H₂ in a static and an optical field: which way do the light shift and the mean dipole move?

I change one condition at a time, predict the effect from the time-averaged quasienergy, and then calculate it.

The result I work from

Let H(t) be a Hermitian matrix of period T = 2π/ω, and let {…} denote the average over T. By Floquet's theorem the Schrödinger equation has solutions ψ = exp(−(i/ħ)∫Q dt) φ, with φ normalised and periodic, where

(H − iħ∂/∂t)φ = Qφ,   Q(t) = ⟨φ|H − iħ∂/∂t|φ⟩.   (1)

For a variation δφ that keeps norm and period, the product rule and (1) give

δQ = Q δ⟨φ|φ⟩ − iħ d/dt ⟨φ|δφ⟩.

The first term vanishes by normalisation. The second is the derivative of a periodic function and averages to zero. Hence δ{Q} = 0, the time-averaged variational principle. If H depends on a parameter ε that leaves T fixed, the same step gives the time-dependent Hellmann-Feynman theorem:

∂Q/∂ε = ⟨φ|∂H/∂ε|φ⟩ − iħ d/dt ⟨φ|∂φ/∂ε⟩,   so   ∂{Q}/∂ε = {⟨∂H/∂ε⟩}.   (2)

Now let H = H₀ + Σ ε_A(ωⱼ) exp(−iωⱼt) A, summed over Hermitian operators A and integer multiples ωⱼ of ω, with ε_A(−ωⱼ) = ε_A(ωⱼ)*. I take a nondegenerate ground state with no excitation energy equal to a multiple of ħω. The branch of {Q} that starts from its energy is then a power series in the amplitudes. By (2), ∂{Q}/∂ε_A(−ω) is the coefficient of exp(−iωt) in ⟨A⟩, so the linear response function is

⟨⟨A;B⟩⟩_ω = ∂²{Q}/∂ε_A(−ω)∂ε_B(ω)   (3)

at zero amplitudes. Higher derivatives give the nonlinear response. Derivatives commute, so each is symmetric under permutation of its operator-frequency pairs. Shifting the time origin by τ leaves {Q} unchanged but multiplies a product of amplitudes by exp(−iτΣωⱼ), so each vanishes unless its frequencies sum to zero.

The model

I use one orthonormal orbital on each atom, with nuclei fixed a distance R apart and a position operator diagonal in these orbitals. I keep a hopping energy J and the extra repulsion U of two electrons on the same atom. The singlets are the covalent state |C⟩ and the even and odd ionic states |+⟩ and |−⟩:

H₀ = −2J(|C⟩⟨+| + |+⟩⟨C|) + U(|+⟩⟨+| + |−⟩⟨−|),
μ = d(|+⟩⟨−| + |−⟩⟨+|),   d = eR,
H = H₀ − μ(F₀ + F₁ cos ωt),

with both fields along the bond. I assume J = 4 eV, U = 8 eV and R = 0.75 Å; all results belong to this model.

With S = √(U² + 16J²), the ground energy is E₀ = (U − S)/2 and its ionic weight is w = (1 − U/S)/2 = 0.276. The odd state lies Δ = (U + S)/2 = 12.9 eV higher, and the upper even state lies S = 17.9 eV above the ground state.

I define the light shift as L = {Q} − E(F₀), where E(F₀) is the ground energy of H₀ − μF₀. That matrix has real eigenstates |k⟩ with excitation energies Δₖ. With φ proportional to |0⟩ + Σ[uₖ exp(−iωt) + vₖ exp(iωt)]|k⟩, summed over excited states with real uₖ and vₖ, second order in F₁ gives

L = Σ[(Δₖ − ħω)uₖ² + (Δₖ + ħω)vₖ² − F₁μ₀ₖ(uₖ + vₖ)].   (4)

This is stationary at uₖ = F₁μ₀ₖ/[2(Δₖ − ħω)] and vₖ = F₁μ₀ₖ/[2(Δₖ + ħω)], where

L = −αF₁²/4,   α = Σ 2Δₖμ₀ₖ²/(Δₖ² − ħ²ω²).   (5)

By (3), with ε(±ω) = −F₁/2, the polarisability α equals −⟨⟨μ;μ⟩⟩_ω.

To calculate without expanding in the fields, I choose the phase of φ so that Q is constant and insert φ = Σφₙ exp(−inωt), |n| ≤ 4, into (1). I diagonalise the resulting Floquet matrix, which has diagonal blocks H₀ − μF₀ − nħω and blocks −μF₁/2 between neighbouring n. The mean dipole is Σ⟨φₙ|μ|φₙ⟩.

My starting point is ħω = 1.5 eV, F₁ = 2 V/nm and F₀ = 0.

Change 1: I raise the frequency

At F₀ = 0 the dipole connects the ground state to |−⟩ alone, with squared element wd², so

L = −wd²F₁²Δ/[2(Δ² − ħ²ω²)].   (6)

Below resonance the shift is negative and should deepen as ħω rises. Above resonance the coefficient of u² in (4) is negative, the stationary point is a saddle, and the shift should be positive. I predict factors of 1.60 at 8 eV and −2.88 at 15 eV relative to the start. The Floquet matrix gives 1.60 and −2.88:

ħω (eV)    L from (6) (meV)    L calculated (meV)
1.5        −0.2435             −0.2435
8          −0.3887             −0.3888
15         0.7006             0.7005

Change 2: I switch on the static field

I return to the starting frequency and set F₀ = 5 V/nm. Inversion reverses μ and preserves H₀, so {Q} is unchanged when both fields reverse. Reversing F₁ alone is a time shift by T/2. Therefore L is even in F₀, and the change begins at F₀².

For its sign I take ω → 0, where α = −∂²E/∂F₀². With E = E₀ − y, the secular equation reads

(dF₀)² = y(Δ + y)(S + y)/(wS + y).

Inverting it through fourth order gives

y = wd²F₀²/Δ + cF₀⁴,   c = wκd⁴/Δ³,   κ = (1 − w)² − w.   (7)

Thus α = 2wd²/Δ + 12cF₀², and the relative change of the light shift is

r = L(F₀)/L(0) − 1 ≈ 6κ(dF₀/Δ)².   (8)

Here κ = 0.247 is positive, so I predict that the shift deepens by 0.124 %. The Floquet matrix at the optical frequency gives 0.127 %.

Change 3: I switch the light on in the static field

How does the mean dipole respond? By (2) it equals −∂{Q}/∂F₀, so to second order in F₁ the light adds

p = −∂L/∂F₀ = (F₁²/4) ∂α/∂F₀.   (9)

This is the permutation symmetry of the third derivative with frequencies 0, ω and −ω, taken about the state in the static field: one coefficient governs both optical rectification and the linear electro-optic effect. Since α grows with F₀, the added dipole should point along F₀. Equation (7) estimates it as p ≈ 6cF₀F₁² = 5.75 × 10⁻⁶ D.

The Floquet eigenvector gives 5.92 × 10⁻⁶ D. For the other side of the symmetry I extract the amplitude αF₁ of the dipole oscillating as cos ωt and differentiate it numerically with respect to F₀. Equation (9) then gives 5.92 × 10⁻⁶ D. Because L is even in F₀, reversing the static field should reverse p; I obtain −5.92 × 10⁻⁶ D.

Change 4: I replace the static field by a harmonic

The field is now F = F₁ cos ωt + F₂ cos mωt, with F₂ = 5 V/nm. By inversion, the mean dipole contains products of odd numbers of amplitudes, and their frequencies must sum to zero. For m = 2 the combination ω + ω − 2ω qualifies, so a mean dipole can arise although the mean field is zero.

For ω → 0, equation (7) gives ⟨μ⟩ = 2wd²F/Δ + 4cF³, and {F³} = 3F₁²F₂/4. I predict a positive mean dipole 3cF₁²F₂ = 2.87 × 10⁻⁶ D, half the estimate of change 3. Adding blocks −μF₂/2 between n and n ± 2 to the Floquet matrix gives 3.16 × 10⁻⁶ D.

For m = 3, an odd number of odd multiples of ω cannot sum to zero, so the mean dipole vanishes at every order. The calculated value is zero within rounding.

Change 5: I remove the repulsion

I return to the fields of change 2 and set U = 0, so that w = 1/2, Δ = 2J and κ = −1/4. The larger ionic weight and smaller gap both deepen the light shift at F₀ = 0. Equation (6) predicts a factor of 2.99, and the Floquet matrix gives 2.99.

Since κ is now negative, the static field should weaken the light shift. Equation (8) predicts r = −0.330 %, and I calculate −0.337 %.

Between the two cases κ vanishes at w = (3 − √5)/2, that is, at U = 2J√(√5 − 2) = 3.89 eV. In the low-frequency, weak-field limit, a static field deepens the light shift above this repulsion and weakens it below. By (9), the rectified dipole turns from parallel to antiparallel to F₀ as U falls through the same value.

The repulsion U varies continuously in the plot, which shows the relative change r of the light shift caused by the static field, at fixed J = 4 eV, R = 0.75 Å, ħω = 1.5 eV, F₁ = 2 V/nm and F₀ = 5 V/nm. The Floquet result rises from −0.337 % at U = 0 to 0.127 % at U = 8 eV, and the low-frequency estimate (8) follows it closely. Both pass from a weakened shift (r < 0) to a deepened one (r > 0), the estimate at U = 3.89 eV and the Floquet result close to that value.

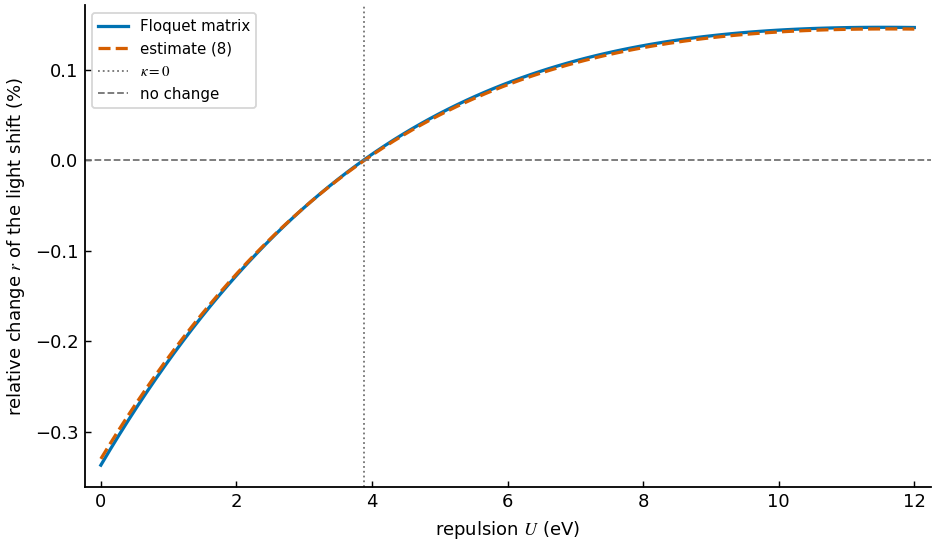

